Dear colleague,

The six problems below treat a collision that passes through one isolated resonance, over a background that does not couple the channels. They derive how the partial widths enter the height, the area and the branching of the inelastic lines, and apply these relations to electrons in a model process plasma.

My conventions are these. $E$ is the collision energy, states evolve as $e^{-iEt/\hbar}$, and $S_{ba}$ is the amplitude for going from channel $a$ to channel $b$ at fixed total angular momentum $J$, with channels normalised to unit flux. The number of channels is finite and all of them are open. For $b\neq a$ the cross section is
\begin{equation}
\sigma_{ba}=\frac{\pi g}{k_a^2}\,|S_{ba}|^2,\qquad g=\frac{2J+1}{(2s_1+1)(2s_2+1)},
\label{sigma}
\end{equation}
where $k_a$ is the entrance wave number and $s_1,s_2$ are the spins of unpolarised partners. If the spins are spectators, $J$ excludes them and $g=2J+1$.

\section*{Problem 1: What unitarity asks of the residue}

Near the resonance, let
\begin{equation}
S=D\left[1-\frac{iA}{E-E_r+i\Gamma/2}\right]D,\qquad D_{ab}=e^{i\delta_a}\delta_{ab},
\label{pole}
\end{equation}
with real constant phases $\delta_a$, a constant nonzero matrix $A$ and $\Gamma>0$. The background thus scatters each channel into itself. Which conditions on $A$ make $S$ unitary throughout an energy interval?

\textbf{Solution.} Since $D$ is unitary, the bracket must be unitary by itself. Put $x=E-E_r$, multiply the bracket by its adjoint from the left, subtract 1 and clear the denominator $x^2+\Gamma^2/4$. What remains must vanish:
\begin{equation}
-ix\,(A-A^\dagger)-\frac{\Gamma}{2}(A+A^\dagger)+A^\dagger A=0 .
\end{equation}
This polynomial in $x$ vanishes on an interval, so each coefficient vanishes. The linear term gives $A=A^\dagger$, and the constant term then gives
\begin{equation}
A^2=\Gamma A .
\label{proj}
\end{equation}
Hence $A/\Gamma$ is a Hermitian projector, and the eigenvalues of $A$ are 0 and $\Gamma$.

\section*{Problem 2: Factorisation into partial widths}

Now add two premises: time reversal makes $S$ symmetric, and the pole belongs to a single resonance state, so that $A$ has rank one. Find $S_{ab}$. Does unitarity with one pole suffice without the rank condition?

\textbf{Solution.} $D$ is diagonal, so a symmetric $S$ means a symmetric $A$. A matrix that is both symmetric and Hermitian is real. A real projector of rank one is built from a real unit vector $n$, so
\begin{equation}
A_{ab}=\Gamma n_a n_b .
\end{equation}
Define the partial widths $\Gamma_a=A_{aa}=\Gamma n_a^2\geq 0$. Because $n$ has unit length,
\begin{equation}
\sum_a\Gamma_a=\Gamma .
\label{sum}
\end{equation}
Off the diagonal, $A_{ab}=\pm\sqrt{\Gamma_a\Gamma_b}$. Wherever $n_a$ is negative, replace $\delta_a$ by $\delta_a+\pi$. This reverses $e^{i\delta_a}$ and absorbs the sign, while the background term $e^{2i\delta_a}$ stays the same. The result is the multichannel Breit--Wigner formula,
\begin{equation}
S_{ab}=e^{i(\delta_a+\delta_b)}\left[\delta_{ab}-\frac{i\sqrt{\Gamma_a\Gamma_b}}{E-E_r+i\Gamma/2}\right].
\label{bw}
\end{equation}

The rank condition is needed. For two channels, $A=\Gamma\,1$ satisfies (\ref{proj}) and gives a unitary $S$ with one pole position. Yet its diagonal elements add up to $2\Gamma$, and its vanishing off-diagonal elements are not $\pm\sqrt{A_{11}A_{22}}$. Two degenerate resonance states sit at that pole.

\section*{Problem 3: Peak and area of an inelastic line}

Hold $k_a$ at its value $k_r$ at $E=E_r$. Find the peak of $\sigma_{ba}$ for $b\neq a$, its full width at half maximum, and its area with the energy integral extended over the whole real axis.

\textbf{Solution.} The phases drop out of $|S_{ba}|^2$, and
\begin{equation}
\sigma_{ba}(E)=\frac{\pi g}{k_r^2}\,\frac{\Gamma_a\Gamma_b}{(E-E_r)^2+\Gamma^2/4}.
\label{line}
\end{equation}
The denominator is smallest at $E=E_r$ and doubles at $E-E_r=\pm\Gamma/2$. The full width at half maximum is therefore the total width $\Gamma$, whichever exit channel you record. The peak is
\begin{equation}
\sigma_{ba}^{\rm peak}=\frac{\pi g}{k_r^2}\,\frac{4\Gamma_a\Gamma_b}{\Gamma^2}.
\label{peak}
\end{equation}
The integral of $1/(x^2+\Gamma^2/4)$ over all $x$ is $2\pi/\Gamma$, so the area is
\begin{equation}
\int\sigma_{ba}\,dE=\frac{2\pi^2 g}{k_r^2}\,\frac{\Gamma_a\Gamma_b}{\Gamma}.
\label{area}
\end{equation}

\section*{Problem 4: Branching ratios, and what they hide}

Show that the resonance decays into channel $b$ with probability $B_b=\Gamma_b/\Gamma$. Then find the largest total inelastic peak, and decide whether the inelastic lines from one entrance channel determine all widths.

\textbf{Solution.} The resonant part of the outgoing amplitude in channel $b$ has squared modulus proportional to $\Gamma_a\Gamma_b$. Dividing by the sum over all exits, the entrance channel included, and using (\ref{sum}), we get
\begin{equation}
B_b=\frac{\Gamma_a\Gamma_b}{\sum_c\Gamma_a\Gamma_c}=\frac{\Gamma_b}{\Gamma}.
\end{equation}
The entrance channel cancels: the resonance decays in the same proportions however it was formed. Two inelastic lines from the same entrance stand in the ratio $\Gamma_b/\Gamma_c$ at every energy.

Summing (\ref{peak}) over $b\neq a$ gives
\begin{equation}
\sum_{b\neq a}\sigma_{ba}^{\rm peak}=\frac{\pi g}{k_r^2}\,4B_a(1-B_a)\leq\frac{\pi g}{k_r^2}.
\label{total}
\end{equation}
Equality holds at $B_a=1/2$, where the entrance width equals the sum of all the others. Widening the entrance beyond this point, with the other widths fixed, lowers the peak.

The expression is unchanged when $B_a$ becomes $1-B_a$. The ambiguity extends to the separate lines. Take
\begin{equation}
\Gamma_a'=\Gamma-\Gamma_a,\qquad \Gamma_b'=\frac{\Gamma_a}{\Gamma-\Gamma_a}\,\Gamma_b\quad(b\neq a).
\label{twin}
\end{equation}
The new widths again add up to $\Gamma$, and $\Gamma_a'\Gamma_b'=\Gamma_a\Gamma_b$. Every inelastic line (\ref{line}) from channel $a$ is therefore identical for both sets.

Elastic scattering separates them when $B_a\neq 1/2$. At the peak, (\ref{bw}) gives $S_{aa}=e^{2i\delta_a}(1-2B_a)$, whose bracket has opposite signs for the two sets. For $\delta_a=0$ the elastic cross section in this $J$ is $(\pi g/k_r^2)|1-S_{aa}|^2$, with the value at resonance
\begin{equation}
\sigma_{aa}^{\rm peak}=\frac{\pi g}{k_r^2}\,4B_a^2 .
\label{elastic}
\end{equation}

\section*{Problem 5: From a line to a rate coefficient}

Electrons of mass $m$ with a Maxwell distribution at temperature $T_e$ strike fixed molecules. Find the rate coefficient $K_{ba}=\langle v\sigma_{ba}\rangle$ for a line with $\Gamma\ll E_r$ and $\Gamma\ll k_BT_e$, with $k_BT_e$ not small compared with $E_r$.

\textbf{Solution.} The normalised energy distribution is $f(E)=2\pi^{-1/2}(k_BT_e)^{-3/2}\sqrt{E}\,e^{-E/k_BT_e}$. With $v=\sqrt{2E/m}$,
\begin{equation}
K_{ba}=\sqrt{\frac{8}{\pi m}}\,\frac{1}{(k_BT_e)^{3/2}}\int_0^\infty E\,\sigma_{ba}(E)\,e^{-E/k_BT_e}\,dE .
\label{average}
\end{equation}
Let $k_a^2=2mE/\hbar^2$ vary with energy again. The factor $E$ then cancels the $1/E$ in $\sigma_{ba}$. For a narrow line, evaluate the exponential at $E_r$ and extend the remaining integral over the whole axis:
\begin{equation}
K_{ba}=\hbar^2\left(\frac{2\pi}{mk_BT_e}\right)^{3/2} g\,\frac{\Gamma_a\Gamma_b}{\Gamma}\,e^{-E_r/k_BT_e}.
\label{rate}
\end{equation}
The widths enter through the same combination as in the area (\ref{area}).

\section*{Problem 6: Electron attachment in a process plasma}

Consider a model etch-gas molecule without rotation. An electron can be captured into a negative-ion resonance with $J=1$. Its spin is a spectator, so $g=3$. The resonance has three open channels:
\begin{itemize}
\item $e$: the electron leaves and the molecule is in its initial state;
\item $v$: the electron leaves and the molecule is vibrationally excited;
\item $d$: the molecule dissociates into a neutral fragment and a negative ion.
\end{itemize}
The assumed resonance energy is 0.5 eV, and the assumed widths are $\Gamma_e=$ 2 meV, $\Gamma_v=$ 1 meV and $\Gamma_d=$ 5 meV, all constant in energy. The background phase $\delta_e$ is set to zero. The plasma electrons have $k_BT_e=$ 2 eV. Find the branching ratios, the attachment line and the attachment rate coefficient. Which other set of widths would give the same inelastic lines?

\textbf{Solution.} The total width is $\Gamma=$ 8 meV. The branching ratios are $B_e=$ 0.250, $B_v=$ 0.125 and $B_d=$ 0.625. With the molecule held fixed, $k_r^2=2mE_r/\hbar^2$, and the ceiling in (\ref{total}) is $\pi g/k_r^2=$ 71.8 \AA$^2$. Equations (\ref{peak}), (\ref{area}) and (\ref{elastic}) give the first column of numbers below. The second column uses the alternative widths from (\ref{twin}).

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model & Alternative \\
\hline
$\Gamma_e$ (meV) & 2 & 6 \\
$\Gamma_v$ (meV) & 1 & 0.333 \\
$\Gamma_d$ (meV) & 5 & 1.67 \\
Attachment peak (\AA$^2$) & 44.9 & 44.9 \\
Attachment area (\AA$^2$\,meV) & 564 & 564 \\
Elastic peak, $J=1$ (\AA$^2$) & 18.0 & 162 \\
\hline
\end{tabular}
\end{center}

The attachment entries agree, while the elastic peaks differ by a factor of 9. In this model, the ion yield and the vibrational loss from channel $e$ are therefore the same for both sets of widths, and the elastic peak tells the sets apart.

The total inelastic peak is equally high for the model and the alternative widths, whereas the elastic peak is much higher for the alternative, as the figure shows. Both peaks are plotted against the entrance branching ratio $B_e$ in units of $\pi g/k_r^2$, with $\delta_e=0$ held fixed. The vertical lines mark the model at $B_e=$ 0.250 and the alternative at $B_e=$ 0.750, placed symmetrically about the inelastic maximum.

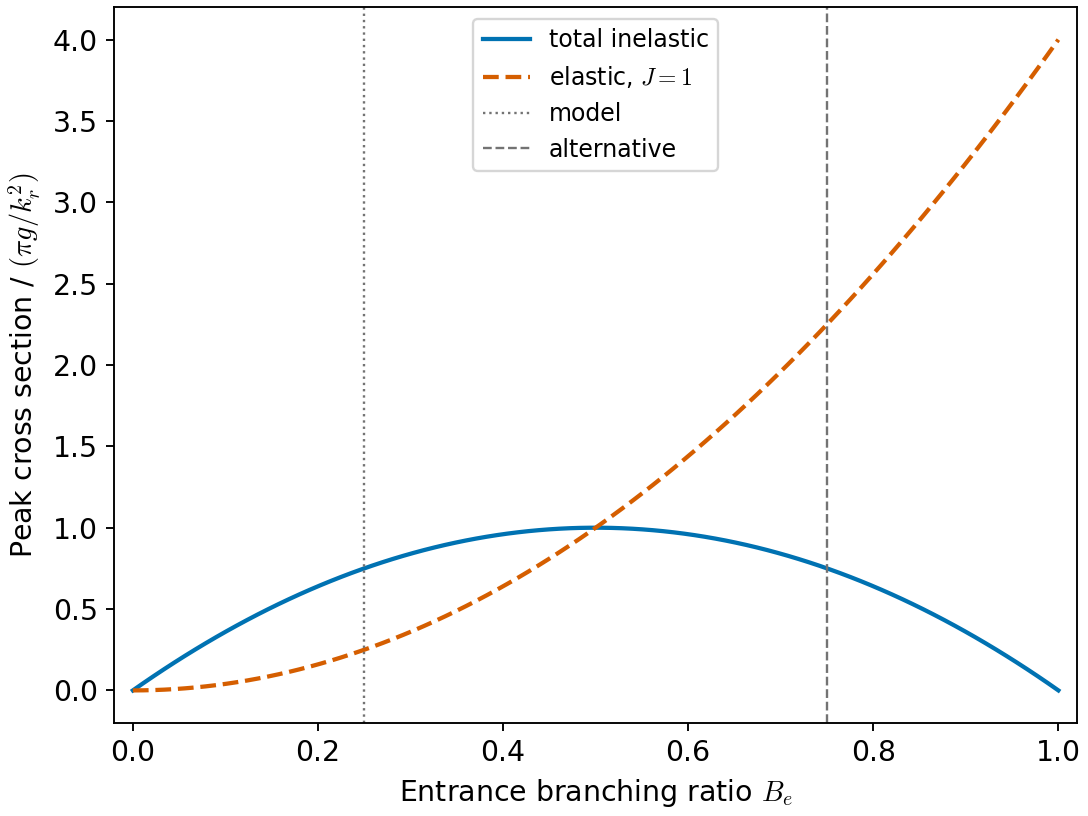

For the plasma, (\ref{rate}) gives an attachment rate coefficient of 5.20 × 10⁻¹⁰ cm$^3$/s. Integrating (\ref{average}) numerically over the full line shape gives 0.9964 times this value, so the narrow-line step changes the model's rate by less than one percent. The alternative widths give the same rate, since they leave $\Gamma_e\Gamma_d/\Gamma$ unchanged. The attachment rate can thus be computed from the measured line area before the ambiguity in the widths is resolved.

With best regards,

Your theory colleague